\section*{Yoneda wings in distorted-wave diffuse scattering}

\subsection*{Premises}

\begin{enumerate}
\item A scalar wave $\psi\,e^{-i\omega t}$ of vacuum wavenumber $k=2\pi/\lambda$ meets a homogeneous medium that fills the region $z<h(\boldsymbol\rho)$, where $\boldsymbol\rho$ is the position in the mean surface plane. With $H$ the unit step function, the wave obeys
\begin{equation}\label{eq:wave}
\left[\nabla^2+k^2-k^2\chi\,H\bigl(h(\boldsymbol\rho)-z\bigr)\right]\psi=0 ,
\end{equation}
and $\psi$ and its gradient are continuous. The refractive index $n$ of the medium is written as
\begin{equation}\label{eq:chi}
n^2=1-\chi,\qquad \chi=(1-ib)\sin^2\alpha_c ,
\end{equation}
which defines the critical angle $0<\alpha_c<\pi/2$ and the absorption parameter $b\ge 0$.

\item The height $h$ vanishes outside a square patch of area $A$. Inside, it is a stationary random function with zero mean, root-mean-square value $h_{\rm rms}$ and an absolutely integrable correlation function $C(\boldsymbol\rho)=\langle h(\boldsymbol\rho')h(\boldsymbol\rho'+\boldsymbol\rho)\rangle$. Its power spectrum is
\begin{equation}\label{eq:psd}
S(\mathbf q)=\int C(\boldsymbol\rho)\,e^{-i\mathbf q\cdot\boldsymbol\rho}\,d^2\rho .
\end{equation}
The patch is fully illuminated, and the cross section per area is taken in the limit of large $A$.

\item The field is kept to first order in $h$. The product of $h_{\rm rms}$ with the modulus of each normal wavenumber of the incident and scattered waves, in either medium, is small compared with 1.
\end{enumerate}

Angles are measured from the mean surface. The incident plane wave has unit amplitude, grazing angle $\alpha_i$ and lateral wavevector $\mathbf p_i=k\cos\alpha_i\,(1,0)$. The exit direction has grazing angle $\alpha_f$, azimuth $\varphi$ and lateral wavevector $\mathbf p_f=k\cos\alpha_f\,(\cos\varphi,\sin\varphi)$. A lateral wavevector of length $p$ has the normal wavenumbers
\begin{equation}\label{eq:kz}
k_1=\sqrt{k^2-p^2},\qquad k_2=\sqrt{k_1^2-k^2\chi}
\end{equation}
in vacuum and in the medium, both roots having non-negative real and imaginary parts. For $p=k\cos\alpha$ this gives $k_1=k\sin\alpha$. The diffuse cross section is the mean power of $\psi-\langle\psi\rangle$ per solid angle, divided by the incident flux density.

\subsection*{Statement}

\textbf{(a) Cross section.} With $\mathbf q=\mathbf p_f-\mathbf p_i$,
\begin{equation}\label{eq:main}
\frac1A\frac{d\sigma}{d\Omega}=\frac{k^4|\chi|^2}{16\pi^2}\,|T(\alpha_i)|^2\,|T(\alpha_f)|^2\,S(\mathbf q),
\qquad T=\frac{2k_1}{k_1+k_2}.
\end{equation}

\textbf{(b) Transparent medium.} Put $x=\sin\alpha/\sin\alpha_c$ and $F(x)=|T|^2$. For $b=0$,
\begin{equation}\label{eq:lossless}
F(x)=\begin{cases}4x^2, & x\le 1,\\[4pt] \dfrac{4x^2}{\bigl(x+\sqrt{x^2-1}\bigr)^2}, & x\ge 1,\end{cases}
\end{equation}
and $F$ takes its greatest value, 4, in a cusp at the critical angle.

\textbf{(c) Absorbing medium.} For $b>0$, and provided that the value $x_m$ below satisfies $x_m\sin\alpha_c\le1$, $F$ has a smooth maximum lower than 4. Its position and height are
\begin{equation}\label{eq:peak}
x_m=\frac{1+u^2}{\sqrt{1+3u^2}},\qquad F_m=\frac{4(1+u^2)}{1+4u^2},
\end{equation}
where $u$ is the single positive root of
\begin{equation}\label{eq:cubic}
b=\frac{2u^3}{1+3u^2}.
\end{equation}

\textbf{(d) Wings.} In a rocking scan, $\varphi=0$ and $\alpha_i+\alpha_f=2\theta$ is fixed. Let $b=0$ and $\alpha_c<\theta<\pi/4$, and let $S$ be positive, continuously differentiable and non-increasing with $|\mathbf q|$ along the scan. Then the cross section has local maxima at $\alpha_i=\alpha_c$ and at $\alpha_f=\alpha_c$. These maxima are the Yoneda wings.

\subsection*{Proof of (a)}

\paragraph{The distorted wave.} For $h=0$, Eq.~\eqref{eq:wave} is solved by
\begin{equation}\label{eq:flat}
\psi_0=e^{i\mathbf p_i\cdot\boldsymbol\rho}\times
\begin{cases}e^{-ik_1z}+r\,e^{ik_1z}, & z>0,\\ T\,e^{-ik_2z}, & z<0,\end{cases}
\end{equation}
with $k_1$ and $k_2$ taken at $\alpha_i$. The choice of roots in Eq.~\eqref{eq:kz} makes the lower wave travel or decay into the medium. Continuity of $\psi_0$ and $\partial_z\psi_0$ at $z=0$ requires $1+r=T$ and $k_1(1-r)=k_2T$, so that
\begin{equation}\label{eq:fresnel}
r=\frac{k_1-k_2}{k_1+k_2},\qquad T=\frac{2k_1}{k_1+k_2}.
\end{equation}
The field on the mean surface is therefore $T(\alpha_i)\,e^{i\mathbf p_i\cdot\boldsymbol\rho}$.

\paragraph{The source.} With the flat-surface operator $L=\nabla^2+k^2-k^2\chi H(-z)$, Eq.~\eqref{eq:wave} reads
\begin{equation}\label{eq:split}
L\psi=k^2\chi\,\bigl[H(h-z)-H(-z)\bigr]\psi .
\end{equation}
The bracket equals $+1$ for $0<z<h$, equals $-1$ for $h<z<0$, and vanishes elsewhere. For a continuously differentiable function $f$ it follows that
\begin{equation}
\int\bigl[H(h-z)-H(-z)\bigr]f(z)\,dz=\int_0^h f(z)\,dz=hf(0)+O(h^2).
\end{equation}
To first order the bracket thus acts as $h\,\delta(z)$, with $\delta$ the Dirac function. Since this factor is already of first order, the field that it multiplies is $\psi_0$. The first-order field $\psi_1$ then obeys
\begin{equation}\label{eq:source}
L\psi_1=k^2\chi\,T(\alpha_i)\,h(\boldsymbol\rho)\,e^{i\mathbf p_i\cdot\boldsymbol\rho}\,\delta(z).
\end{equation}
It is linear in $h$ and has zero mean, so it is the diffuse field $\psi-\langle\psi\rangle$ to this order.

\paragraph{The radiated field.} The operator $L$ is invariant under lateral translations, so the transform $\tilde\psi_1(\mathbf p,z)=\int\psi_1e^{-i\mathbf p\cdot\boldsymbol\rho}\,d^2\rho$ separates Eq.~\eqref{eq:source} into one ordinary differential equation for each $\mathbf p$. Away from $z=0$ there is no source, and the solution that is continuous and leaves the surface on both sides is
\begin{equation}
\tilde\psi_1=a(\mathbf p)\times\begin{cases}e^{ik_1z}, & z>0,\\ e^{-ik_2z}, & z<0,\end{cases}
\end{equation}
with $k_1$ and $k_2$ now taken at $\mathbf p$. Integration across $z=0$ equates the jump of $\partial_z\tilde\psi_1$ to the strength of the source:
\begin{equation}
i(k_1+k_2)\,a(\mathbf p)=k^2\chi\,T(\alpha_i)\,\tilde h(\mathbf p-\mathbf p_i),
\end{equation}
where $\tilde h$ is the same transform of $h$. At $\mathbf p=\mathbf p_f$, Eq.~\eqref{eq:fresnel} gives $1/(k_1+k_2)=T(\alpha_f)/(2k\sin\alpha_f)$, and hence
\begin{equation}\label{eq:amp}
a(\mathbf p_f)=\frac{k^2\chi\,T(\alpha_i)\,T(\alpha_f)\,\tilde h(\mathbf q)}{2ik\sin\alpha_f}.
\end{equation}
The first factor $T$ is the field that drives the source, and the second arises from the radiation of that source at the flat interface.

\paragraph{The power.} The flux density of the scalar wave is $\operatorname{Im}(\psi^*\nabla\psi)$, of magnitude $k$ for the incident wave. By Parseval's theorem, the power that $\psi_1$ carries upward through a plane $z>0$ is
\begin{equation}
P=\int_{p<k}\frac{d^2p}{4\pi^2}\,k_1\,|a(\mathbf p)|^2 .
\end{equation}
Components with $p>k$ have imaginary $k_1$ and contribute no flux along $z$. From $d^2p=k^2\sin\alpha_f\cos\alpha_f\,d\alpha_f\,d\varphi$ and $d\Omega=\cos\alpha_f\,d\alpha_f\,d\varphi$ one has $d^2p=k^2\sin\alpha_f\,d\Omega$. Inserting Eq.~\eqref{eq:amp} and dividing by the incident flux density gives
\begin{equation}\label{eq:power}
\frac1k\frac{dP}{d\Omega}=\frac{k^2\sin^2\alpha_f}{4\pi^2}\,|a|^2
=\frac{k^4|\chi|^2}{16\pi^2}\,|T(\alpha_i)|^2|T(\alpha_f)|^2\,|\tilde h(\mathbf q)|^2 .
\end{equation}

\paragraph{The average.} Let $A_o(\boldsymbol\rho)$ be the area that the patch shares with its copy shifted by $\boldsymbol\rho$. Stationarity gives
\begin{equation}
\frac{\langle|\tilde h(\mathbf q)|^2\rangle}{A}=\int\frac{A_o(\boldsymbol\rho)}{A}\,C(\boldsymbol\rho)\,e^{-i\mathbf q\cdot\boldsymbol\rho}\,d^2\rho .
\end{equation}
The ratio $A_o/A$ is at most 1 and tends to 1 as the patch grows. Because $C$ is absolutely integrable, dominated convergence makes the integral tend to $S(\mathbf q)$. The average of Eq.~\eqref{eq:power} is then Eq.~\eqref{eq:main}.

\subsection*{Proof of (b) and (c)}

Dividing $k_1$ and $k_2$ by $k\sin\alpha_c$ gives
\begin{equation}\label{eq:scaled}
T=\frac{2x}{x+w},\qquad w=\sqrt{x^2-1+ib}.
\end{equation}
With $m=|w|^2=\sqrt{(x^2-1)^2+b^2}$, the real part of $w$ is $\sqrt{(m+x^2-1)/2}$, and
\begin{equation}\label{eq:real}
F(x)=\frac{4x^2}{x^2+m+x\sqrt{2(m+x^2-1)}} .
\end{equation}
Since $dw/dx=x/w$, the logarithmic derivative of $T$ is $1/x-(1+x/w)/(x+w)=1/x-1/w$. Twice its real part is
\begin{equation}\label{eq:slope}
\frac{d\ln F}{dx}=2\left(\frac1x-\operatorname{Re}\frac1w\right).
\end{equation}

For $b=0$ and $x<1$, $w$ is imaginary and $|x+w|^2=x^2+(1-x^2)=1$, so $F=4x^2$ rises with $x$. For $x>1$, $w$ is real and smaller than $x$, which gives the second line of Eq.~\eqref{eq:lossless} and makes the slope \eqref{eq:slope} negative. This slope tends to $-\infty$ as $x$ approaches 1 from above. At $x=1$, $k_2=0$ and $r=1$: the incident and reflected waves add in phase on the surface, $T=2$ and $F=4$. This proves (b).

For $b>0$, $w$ has positive real and imaginary parts, so $u=\operatorname{Re}w/\operatorname{Im}w$ is positive and $w=(u+i)\operatorname{Im}w$. The slope \eqref{eq:slope} vanishes when $\operatorname{Im}w=xu/(1+u^2)$, that is, when $w=xu/(u-i)$. Substitution in $x^2-w^2=1-ib$ gives
\begin{equation}
1-ib=x^2\,\frac{1+3u^2-2iu^3}{(1+u^2)^2}.
\end{equation}
The real part yields $x_m$, and the ratio of the imaginary to the real part yields Eq.~\eqref{eq:cubic}. At this point $T=2(u-i)/(2u-i)$, whose squared modulus is $F_m$.

The right side of Eq.~\eqref{eq:cubic} runs from 0 to infinity with the positive derivative $6u^2(1+u^2)/(1+3u^2)^2$, so there is one root and one stationary point. Taken on all $x\ge0$, the function \eqref{eq:real} starts at $F(0)=0$ and tends to 1 for large $x$, while $1<F_m<4$. The stationary point is therefore its maximum. Grazing angles up to $\pi/2$ cover the range $x\le1/\sin\alpha_c$, which contains this maximum when $x_m\sin\alpha_c\le1$. This proves (c).

For small $b$, Eq.~\eqref{eq:cubic} gives $u\simeq(b/2)^{1/3}$, and the loss of height is $4-F_m\simeq12\,(b/2)^{2/3}$. At the critical angle itself, Eq.~\eqref{eq:real} gives
\begin{equation}\label{eq:atc}
F(1)=\frac{4}{1+\sqrt{2b}+b}.
\end{equation}

\subsection*{Proof of (d)}

Along the rocking scan, $\mathbf q$ lies in the plane of incidence and has the component
\begin{equation}\label{eq:q}
q=k(\cos\alpha_f-\cos\alpha_i)=2k\sin\theta\,\sin(\alpha_i-\theta).
\end{equation}
By Eq.~\eqref{eq:main} the cross section is proportional to $|T(\alpha_i)|^2G(\alpha_i)$, with $G=|T(2\theta-\alpha_i)|^2S(q)$. For $\alpha_i<\theta$ the exit angle exceeds $\theta$, and hence $\alpha_c$, so $G$ is positive and continuously differentiable. As $\alpha_i$ rises in this range, $\alpha_f$ falls toward $\alpha_c$ and $|q|$ falls, so neither factor of $G$ decreases.

Below $\alpha_c$ the factor $|T(\alpha_i)|^2$ rises, and the product rises with it. Just above $\alpha_c$ the logarithmic slope of $|T(\alpha_i)|^2$ tends to $-\infty$ while that of $G$ stays finite, so the product falls. There is thus a local maximum at $\alpha_i=\alpha_c$.

Exchanging $\alpha_i$ and $\alpha_f$ reverses $q$. Since $C$ is even, $S(-\mathbf q)=S(\mathbf q)$, and the scan is symmetric about $\alpha_i=\theta$. A second maximum of equal height therefore lies at $\alpha_f=\alpha_c$.

\subsection*{Numerical illustration}

A model glass stands for a fused-silica mask blank, and an assumed wavelength $\lambda=0.071$~nm stands for Mo~K$\alpha$ radiation. The glass has an assumed density of $2.2$~g/cm$^3$ and an assumed absorption parameter $b=0.003$. Each SiO$_2$ unit is given a mass of $60$~amu and $30$ electrons, which are treated as free. The results below are those of this model.

The electron density is $n_e=6.62 \times 10^{23}$~cm$^{-3}$. The free-electron law $\operatorname{Re}\chi=\omega_p^2/\omega^2$, with $\omega_p^2=n_ee^2/(\varepsilon_0m_e)$ and the classical electron radius $r_e=e^2/(4\pi\varepsilon_0m_ec^2)$, gives
\begin{equation}
\sin^2\alpha_c=\frac{r_e\lambda^2n_e}{\pi}=3.00 \times 10^{-6}.
\end{equation}
The critical angle is $\alpha_c=0.00173$~rad, or $0.0992$ degrees. Equations~\eqref{eq:cubic} and \eqref{eq:peak} give $u=0.116$ and a maximum $F_m=3.85$ at $x_m=0.9936$, while Eq.~\eqref{eq:atc} gives $F(1)=3.70$.

The roughness is assumed to have the correlation function $C=h_{\rm rms}^2e^{-\rho^2/\xi^2}$, with assumed values $h_{\rm rms}=0.1$~nm and $\xi=200$~nm. Equation~\eqref{eq:psd} then factorises into two Gaussian integrals:
\begin{equation}
S(q)=\pi h_{\rm rms}^2\xi^2\,e^{-q^2\xi^2/4}.
\end{equation}
The scale of the cross section per area is $k^4|\chi|^2S(0)/(16\pi^2)=0.00438$~sr$^{-1}$.

Take a rocking scan with $\theta=0.004$~rad. By Eq.~\eqref{eq:kz}, no normal wavenumber in this scan exceeds $k\sqrt{\sin^22\theta+|\chi|}$ in modulus. This bound times $h_{\rm rms}$ is $0.072$, in keeping with the third premise. Equations~\eqref{eq:main}, \eqref{eq:scaled} and \eqref{eq:q} give the following values on the first half of the scan. The second row is the maximum of the cross section, located numerically, and the last row is the diffuse part at the specular position.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\alpha_i/\alpha_c$ & $\alpha_f/\alpha_c$ & $|T(\alpha_i)|^2$ & $|T(\alpha_f)|^2$ & $S(q)/S(0)$ & $A^{-1}d\sigma/d\Omega$ (sr$^{-1}$)\\
\hline
$1/2$ & $4.12$ & $0.998$ & $1.03$ & $0.952$ & $0.00429$\\
$0.9937$ & $3.63$ & $3.85$ & $1.04$ & $0.974$ & $0.0171$\\
$1$ & $3.62$ & $3.70$ & $1.04$ & $0.975$ & $0.0164$\\
$3/2$ & $3.12$ & $1.31$ & $1.05$ & $0.990$ & $0.00601$\\
$2.31$ & $2.31$ & $1.11$ & $1.11$ & $1$ & $0.00536$\\
\hline
\end{tabular}
\end{center}

By the symmetry of the scan, the two wings lie at $\alpha_i=0.00172$~rad and $\alpha_i=0.00628$~rad, where the incidence angle and the exit angle, respectively, are within one percent of $\alpha_c$. Relative to the centre of the scan, the transmission factors there are larger by a factor of $3.27$ and the spectrum is reduced by a factor of $0.974$. Each wing is thus $3.18$ times as high as the diffuse intensity at the specular position.

The two wings dominate the whole rocking scan, plotted here from Eq.~\eqref{eq:main} for the model glass with $b=0.003$ and $\theta=0.004$~rad. Outside them the cross section falls to zero, as the incident or the exit wave becomes parallel to the surface. With both factors $|T|^2$ set to 1, only the broad, nearly flat profile of $S(q)$ remains, so the wings come from the transmission factors and not from the roughness spectrum.

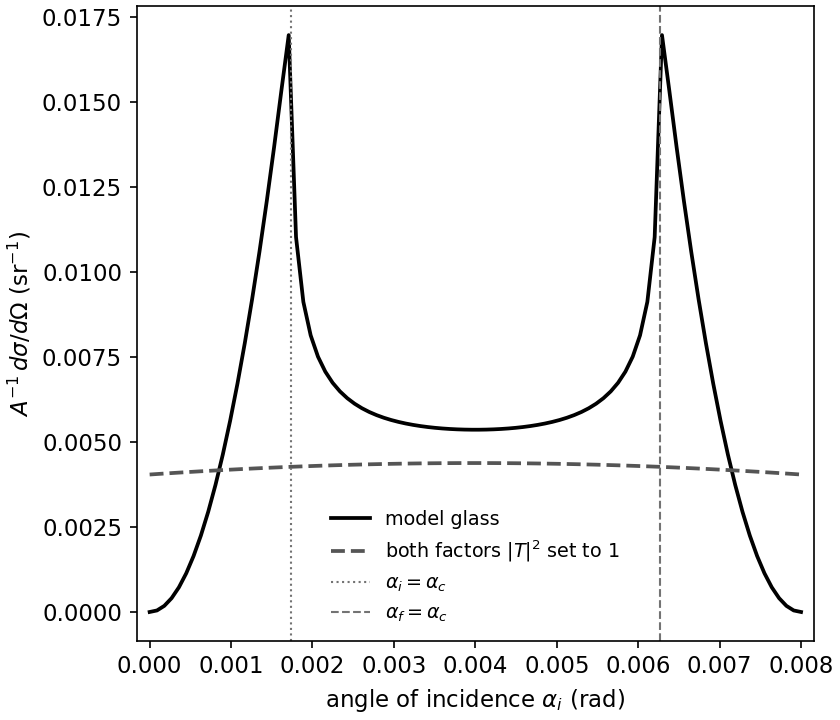

